# Why does the parabolic oxidation constant measure a permeability and not a diffusion coefficient?

## Question

A thick oxide is grown on silicon at 1100 °C in O₂ diluted with N₂. The total pressure is 100 kPa and the O₂ mole fraction is 0.25. For diffusion-limited growth the thickness is said to follow $x^2=Bt$ with $B=2DSp/N_1$. Where does the factor 2 come from, which pressure is $p$, and why should a heat of solution enter the activation energy of a diffusion process? Can this be derived in two ways that do not lean on each other?

As an exercise I have two made-up readings, starting from bare silicon: 500 nm after 1.2 × 10⁵ s, and 1000 nm after 4.4 × 10⁵ s. What do they tell me about the oxygen in the oxide?

## Answer

The growth rate depends on how many O₂ molecules the oxide holds and on how fast each of them moves. The first is set by the Henry constant $S$ and the second by the diffusion coefficient $D$, so your readings measure the product $P=DS$, the permeability. Route 1 below obtains this from the diffusion equation and equilibrium thermodynamics. Route 2 obtains it by counting molecules that enter the film and finding the probability that each one reacts.

### Conventions and shared premises

- The film is planar, uniform and rigid, with thickness $x(t)$ and $x(0)=0$. Its density does not depend on temperature or on the dissolved gas.
- Oxygen dissolves as O₂ molecules and crosses the film without reacting. At the silicon it is consumed by Si + O₂ → SiO₂, at a rate of first order in its concentration there.
- $N_1$ is the number of O₂ molecules built into unit volume of oxide. With this reaction it equals the number of SiO₂ units per unit volume, which is half the number of oxygen atoms.
- The gas is ideal and has the same composition up to the oxide surface. Nitrogen is taken to be inert and to leave the dissolved oxygen unaffected. The pressure $p=y\,p_{\rm tot}$ is the **partial pressure** of O₂, with $y$ its mole fraction.
- Temperature and pressure are constant during a run.

Concentrations $C$ count molecules per unit volume. The Henry constant is $S=C^*/p$, where $C^*$ is the concentration in equilibrium with the gas. Energies are per molecule, and the activation energy of any quantity $Y$ means its local Arrhenius slope,

$$E[Y]\equiv-k_B\frac{d\ln Y}{d(1/T)}=k_BT^2\,\frac{d\ln Y}{dT}.\tag{1}$$

For $B$ the derivative is taken at fixed $p$. The heat of solution $\Delta h$ is the enthalpy of a dissolved molecule minus that of a molecule in the gas, so it is negative when dissolving releases heat.

### Route 1: a moment of the diffusion equation

**The boundary-value problem.** Measure the depth $z$ from the outer surface of the oxide. New oxide forms at the silicon side, so the existing oxide is at rest in this frame and the interface advances at $z=x(t)$. Fick's law with constant $D$, and equilibrium with the gas at the outer surface, give

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial z^2},\qquad C(0,t)=C^*=Sp.\tag{2}$$

Let $C_i$ be the concentration at the interface and $k_s$ the reaction rate constant, which has the units of a velocity. The flux relative to the moving interface equals the rate of reaction, and that equals the rate at which O₂ is built into oxide:

$$-D\left.\frac{\partial C}{\partial z}\right|_{x}-C_i\,\dot x=k_sC_i=N_1\dot x.\tag{3}$$

**The first moment.** The growth law follows without solving for the profile. Define

$$M(t)=\int_0^{x(t)}z\,C(z,t)\,dz.$$

Differentiate with Leibniz's rule, insert (2) and integrate by parts:

$$\dot M=xC_i\dot x+Dx\left.\frac{\partial C}{\partial z}\right|_{x}+D\,(C^*-C_i).$$

By (3), the first two terms add up to $-N_1x\dot x$, and $C_i=N_1\dot x/k_s$. Therefore

$$\frac{d}{dt}\left[\frac{N_1x^2}{2}+\frac{DN_1}{k_s}\,x+M\right]=DSp.$$

The right side is constant. Integrating from $x=0$, $M=0$ and multiplying by $2/N_1$ gives

$$x^2+Ax+\frac{2M}{N_1}=Bt,\qquad A=\frac{2D}{k_s},\qquad \boxed{B=\frac{2DSp}{N_1}}\tag{4}$$

The factor 2 comes from $x\dot x=\tfrac12\,d(x^2)/dt$.

**Bounding the moment.** The film is fed at concentration $C^*$ and the interface is a sink, so the maximum principle for the diffusion equation gives $0\le C\le C^*$. Hence $0\le M\le C^*x^2/2$, and we can write

$$\frac{2M}{N_1}=\theta\,\varepsilon\,x^2,\qquad \varepsilon=\frac{C^*}{N_1},\qquad 0\le\theta(t)\le1.$$

The number $\varepsilon$ compares dissolved oxygen with chemically bound oxygen. Equation (4) becomes

$$\frac{x^2}{Bt}=\frac{1}{1+A/x+\theta\varepsilon}.\tag{5}$$

For $\varepsilon\ll1$ this is the linear-parabolic law $x^2+Ax=Bt$. If also $x\gg A$, which is the meaning of "diffusion-limited", it reduces to $x^2=Bt$. The oxygen consumed per unit area and time is then

$$N_1\dot x=\frac{N_1B}{2x}=\frac{DS\,p}{x}.$$

This is a flux equal to $DS$ times a pressure drop divided by a thickness, which is the definition of a permeability $P=DS$.

**The size of $\theta$.** In the limit $k_s\to\infty$ we have $C_i=0$ and $A=0$, and (2) is solved by

$$C=C^*\left[1-\frac{\operatorname{erf}\!\big(z/2\sqrt{Dt}\big)}{\operatorname{erf}\lambda}\right],\qquad x=2\lambda\sqrt{Dt}.$$

Condition (3) fixes the constant $\lambda$ through

$$\varepsilon=\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=2\lambda^2+\tfrac43\lambda^4+\dots$$

Since $B=2D\varepsilon$, this gives $x^2/Bt=2\lambda^2/\varepsilon=1-\varepsilon/3+O(\varepsilon^2)$. In this limit $\theta$ tends to $1/3$ for small $\varepsilon$, inside the bound found above.

**The activation energy.** For an ideal gas and an ideal dilute solution, the chemical potentials of O₂ are

$$\mu_g=\mu_g^\circ(T)+k_BT\ln\frac{p}{p^\circ},\qquad \mu_d=\mu_d^\circ(T)+k_BT\ln\frac{C}{C^\circ},$$

with fixed reference values $p^\circ$ and $C^\circ$. Setting them equal gives Henry's law with

$$S=\frac{C^\circ}{p^\circ}\,e^{-\Delta g/k_BT},\qquad \Delta g=\mu_d^\circ-\mu_g^\circ.$$

The Gibbs–Helmholtz relation, $d(\Delta g/T)/d(1/T)=\Delta h$, then gives $E[S]=\Delta h$. At fixed $p$ and $N_1$, the logarithm of (4) is $\ln D+\ln S$ plus a constant, so

$$\boxed{E[B]=E[D]+\Delta h}\tag{6}$$

If $D=D_0e^{-E_m/k_BT}$ with constant $D_0$, then $E[D]$ is the migration energy $E_m$. The activation energy of $B$ is the migration energy plus the heat of solution, and it lies below the migration energy when dissolving releases heat.

### Route 2: counting the molecules that get through

**The model.** Represent the oxide by a simple cubic lattice of cages with spacing $a$. The cages form planes $j=1,\dots,L$ parallel to the surface, so $x=La$. Neighbouring cages are joined by saddle points of the potential energy, and one more saddle of the same kind joins each cage of plane 1 to the gas.

Take the energy of an O₂ molecule at rest in the gas as zero. Let $E_c$ be the energy at the bottom of a cage and $E^\ddagger$ the energy at a saddle. The barrier to a hop is $E_m=E^\ddagger-E_c$.

Three partition functions are needed, each measured from its own energy minimum. They are $q_c$ for a molecule in a cage, $q^\ddagger$ for a molecule at a saddle with the crossing coordinate left out, and $\phi$ per unit volume for a molecule in the gas.

**The rates.** Transition-state theory, with no recrossing, gives the one-way rate over a saddle as $(k_BT/h)\,q^\ddagger e^{-E^\ddagger/k_BT}$ times the number of molecules in the starting region divided by their one-molecule partition function. For one molecule in a cage that ratio is $1/(q_ce^{-E_c/k_BT})$. The hop rate to a given neighbour is therefore

$$\Gamma=\frac{k_BT}{h}\,\frac{q^\ddagger}{q_c}\,e^{-E_m/k_BT}.\tag{7}$$

For the gas the ratio is $p/(k_BT\phi)$. There are $1/a^2$ surface saddles per unit area, so the number of molecules entering per unit area and time is

$$J_{\rm in}=\frac{p\,q^\ddagger}{a^2h\,\phi}\,e^{-E^\ddagger/k_BT}.\tag{8}$$

A molecule in plane $L$ either hops back, at rate $\Gamma$, or reacts with the silicon, at rate $\Gamma_r$.

**The fate of one molecule.** Hold the thickness fixed during a walk. Let $u_j$ be the probability that a molecule now in plane $j$ reacts before it escapes to the gas, with $u_0=0$ for the gas itself. Sideways hops leave $j$ unchanged. The next hop that changes $j$ goes inward or outward with equal probability, so

$$u_j=\tfrac12\,(u_{j-1}+u_{j+1}),\qquad 1\le j<L.$$

Successive differences are equal, and thus $u_j=j\,u_1$. In the last plane the two competing rates give

$$u_L=\frac{\Gamma_r+\Gamma\,u_{L-1}}{\Gamma_r+\Gamma}.$$

Inserting $u_j=j\,u_1$ gives $u_1(L\Gamma_r+\Gamma)=\Gamma_r$, that is,

$$u_1=\frac{1}{L+\Gamma/\Gamma_r}=\frac{a}{x+a\Gamma/\Gamma_r}.\tag{9}$$

Molecules enter at a rate that does not depend on the thickness. Growth slows because the fraction of them that reach the silicon and react falls as the film thickens.

**The growth law.** Each reacting molecule adds a volume $1/N_1$ of oxide, so $N_1\dot x=J_{\rm in}u_1$. For $x\gg a$ we treat $x$ as continuous and integrate:

$$x^2+\frac{2a\Gamma}{\Gamma_r}\,x=Bt,\qquad B=\frac{2aJ_{\rm in}}{N_1}=\frac{2p}{N_1}\,\frac{q^\ddagger\,e^{-E^\ddagger/k_BT}}{a\,h\,\phi}.\tag{10}$$

For $x\gg2a\Gamma/\Gamma_r$ this is $x^2=Bt$. We have found $B$ without introducing a diffusion coefficient or a solubility, and neither $E_c$ nor $q_c$ appears in it.

**Identifying $D$ and $S$.** In an unbounded lattice a molecule makes uncorrelated steps $\pm a$ along $z$ at the total rate $2\Gamma$. Its mean square displacement is $2\Gamma a^2t$, and the Einstein relation $\langle z^2\rangle=2Dt$ gives

$$D=\Gamma a^2.\tag{11}$$

To find $S$, switch off the reaction and let the film equilibrate. Each plane then holds $C^*a$ molecules per unit area, and escape from plane 1 balances entry, so $\Gamma C^*a=J_{\rm in}$. Because $J_{\rm in}$ is proportional to $p$, this is Henry's law, with

$$S=\frac{J_{\rm in}}{\Gamma a\,p}=\frac{q_c\,e^{-E_c/k_BT}}{a^3k_BT\,\phi}.\tag{12}$$

Multiplying (11) by (12) cancels $\Gamma$ and leaves $DSp=aJ_{\rm in}$. Equation (10) then reads

$$\boxed{B=\frac{2DSp}{N_1}}$$

The linear terms of the two routes agree as well. The reaction rate per unit area is $\Gamma_r\,aC_i$, so $k_s=a\Gamma_r$ and $2a\Gamma/\Gamma_r=2D/k_s=A$.

**The activation energy.** For each partition function, $k_BT^2\,d\ln q/dT$ is the mean thermal energy of that state. Call these energies $e_c$, $e^\ddagger$ and $e_g$ for the cage, the saddle and the gas. Applying (1) to (11), (12) and (10) gives

$$\begin{aligned}E[D]&=E_m+k_BT+e^\ddagger-e_c,\\ E[S]&=(E_c+e_c)-(e_g+k_BT),\\ E[B]&=E^\ddagger+e^\ddagger-e_g.\end{aligned}\tag{13}$$

In the second line, $E_c+e_c$ is the enthalpy of a molecule dissolved in the rigid host, and $e_g+k_BT$ is the enthalpy per molecule of an ideal gas. So $E[S]=\Delta h$. Since $E_m+E_c=E^\ddagger$, the first two lines add up to the third, which is (6) again.

This shows why the heat of solution enters. A molecule starts in the gas, so the barrier that controls its passage is the height of the saddle **above the gas level**. Deepening the cages at a fixed saddle energy raises $S$ and lowers $D$ by the same factor.

The cancellation also holds if each plane has its own cage depth. With all saddles fixed, including the one for the reaction, changing a cage's depth multiplies every rate out of that cage by the same factor. The equations for $u_j$ are unchanged, and so are $J_{\rm in}$ and $B$.

### What your readings measure

Dividing (4) by $Bx$ gives $t/x=(x+A+\theta\varepsilon x)/B$. For $\varepsilon\ll1$, a plot of $t/x$ against $x$ is a straight line of slope $1/B$, and two readings give

$$B=\frac{x_2-x_1}{t_2/x_2-t_1/x_1},\qquad A=\frac{Bt_1}{x_1}-x_1,\qquad P=\frac{N_1B}{2p}.\tag{14}$$

Keeping the $\varepsilon$ term would add $\varepsilon(\theta_2x_2-\theta_1x_1)$ to the numerator of $B$. It therefore changes $B$ by at most the fraction $\varepsilon x_2/(x_2-x_1)$.

Your readings give $B$ = 2.50 nm²/s and $A$ = 100 nm. The O₂ partial pressure is 25 kPa. For a model oxide with an assumed $N_1$ of 2.2 × 10²² cm⁻³, the permeability is

$P$ = 1.10 × 10⁶ molecules m⁻¹ s⁻¹ Pa⁻¹.

Taking $x_2^2/t_2$ for $B$ would make this too low by 9.1 percent, because of the term $A/x$ in (5). Using the total pressure for $p$ would multiply it by 0.25.

Dilution changes $B$ in proportion to $y$ and leaves $A$ unchanged, so the time to reach a given thickness scales as $1/y$. In undiluted O₂ at the same total pressure, the thicker film would take 1.10 × 10⁵ s.

**The readings do not separate $D$ from $S$.** The replacement $D\to fD$, $S\to S/f$, $k_s\to fk_s$ leaves both $A$ and $B$ unchanged for any positive $f$.

To put numbers on this, let a caged molecule of mass $m$ be a classical harmonic oscillator of frequency $\nu$ in three directions. At a saddle let it have the same frequency in the two transverse directions. Let its internal partition function $q_{\rm int}$ be the same in the cage, at the saddle and in the gas. Then

$$q_c=q_{\rm int}\Big(\frac{k_BT}{h\nu}\Big)^3,\qquad q^\ddagger=q_{\rm int}\Big(\frac{k_BT}{h\nu}\Big)^2,\qquad \phi=q_{\rm int}\Big(\frac{2\pi mk_BT}{h^2}\Big)^{3/2}.$$

With the length $\ell=\sqrt{k_BT/(2\pi m\nu^2)}$, equations (7), (11) and (12) become

$$D=\nu a^2e^{-E_m/k_BT},\qquad S=\frac{\ell^3}{a^3k_BT}\,e^{-E_c/k_BT},\qquad P=\frac{\nu\,\ell^3}{a\,k_BT}\,e^{-E^\ddagger/k_BT}.$$

Equation (13) gives $E[D]=E_m$, $\Delta h=E_c+\tfrac12k_BT$ and $E[B]=E^\ddagger+\tfrac12k_BT$.

Take $m$ = 32 amu, an assumed spacing $a$ = 1 nm and an assumed frequency $\nu$ = 2 × 10¹² s⁻¹. The permeability found above then requires $E^\ddagger$ = 1.42 eV. Three assumed cage energies give three model oxides:

| $E_c$ (eV) | $E_m$ (eV) | $\Delta h$ (eV) | $D$ (cm²/s) | $S$ (cm⁻³ Pa⁻¹) | $B$ (nm²/s) |
|---|---|---|---|---|---|
| −0.4 | 1.82 | -0.34 | 4.20 × 10⁻⁹ | 2.62 × 10¹² | 2.50 |
| −0.1 | 1.52 | -0.04 | 5.30 × 10⁻⁸ | 2.08 × 10¹¹ | 2.50 |
| 0.2 | 1.22 | 0.26 | 6.68 × 10⁻⁷ | 1.65 × 10¹⁰ | 2.50 |

Their diffusion coefficients span a factor of 159, yet all three have the same $B$ and the same $E[B]=E_m+\Delta h$ = 1.48 eV. Repeating the oxidation at other temperatures would not tell them apart. A separate measurement of the equilibrium uptake $C^*$ would, since it gives $S=C^*/p$ and then $D=P/S$.

What happens to $D$, $S$ and $B$ when only the depth of the cages changes? The plot shows each against $E_c$, divided by its value in the second model, at 1100 °C and with the saddle held at $E^\ddagger$ = 1.42 eV. Toward deeper cages, on the left, $S$ rises by the same factor by which $D$ falls, so $B$ stays constant and every cage energy fits your readings equally well.

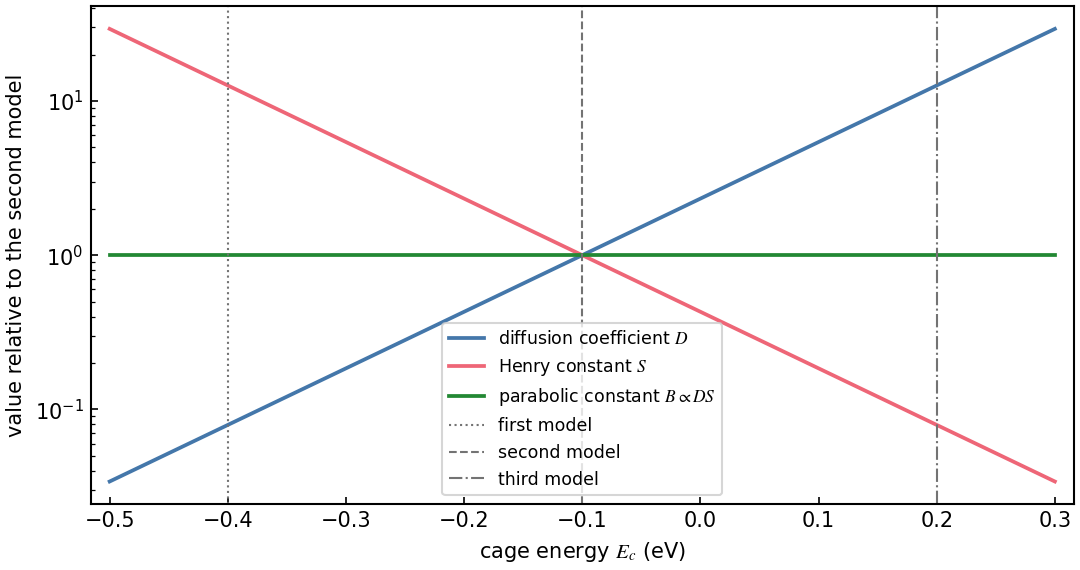

The first model has the largest $\varepsilon$, namely 3.0 × 10⁻⁶. For all three, the fractional error of $B$ from (14) is therefore at most 6.0 × 10⁻⁶. These numbers belong to the made-up readings and the assumed parameters.

### What each route assumes

Both routes use the shared premises listed at the start. Both need $\varepsilon\ll1$ and $x\gg A$ to arrive at $x^2=Bt$.

**Route 1** adds three premises:

1. The film is a continuum obeying Fick's law, with $D$ independent of depth, time and concentration.
2. The outer surface is in equilibrium with the gas while the film grows.
3. The dissolved oxygen is an ideal dilute solution, which gives Henry's law and $E[S]=\Delta h$.

It needs no mechanism of migration and no steady state, and it bounds the effect of the dissolved oxygen through (5). It takes $D$ as given, so its migration energy is by definition the Arrhenius slope of $D$.

**Route 2** adds four premises:

1. The cages form a cubic lattice with equal saddles, including those at the outer surface, and $x\gg a$.
2. Hops have no memory, and their rates follow transition-state theory without recrossing.
3. The molecules move independently, which requires a small cage occupancy $C^*a^3$. The largest value among the three models is 6.6 × 10⁻⁵.
4. The thickness stays fixed during a walk.

It needs neither Fick's law nor Henry's law as an input. It yields $D$, $S$ and $P$ from one energy landscape, and it identifies the barrier in $P$ as the saddle energy measured from the gas.

**Each route supplies a condition for a premise of the other.** A walk across the film lasts a time of order $x^2/D$, while by Route 1 the thickness changes on a time scale of order $x^2/B$. Their ratio is $B/D=2\varepsilon$, so the fixed thickness of Route 2 corresponds to $\varepsilon\ll1$.

Conversely, in Route 2 a fraction $1-u_1$ of the entering molecules returns to the gas. The concentration $C_1$ in the first plane thus obeys $\Gamma aC_1=J_{\rm in}(1-u_1)$, or

$$C_1=Sp\,(1-u_1).$$

By (9), $u_1<a/x$, so the surface equilibrium of Route 1 follows from $x\gg a$. For the thicker of your two films, the model's first plane falls short of $Sp$ by the fraction 9.5 × 10⁻⁴.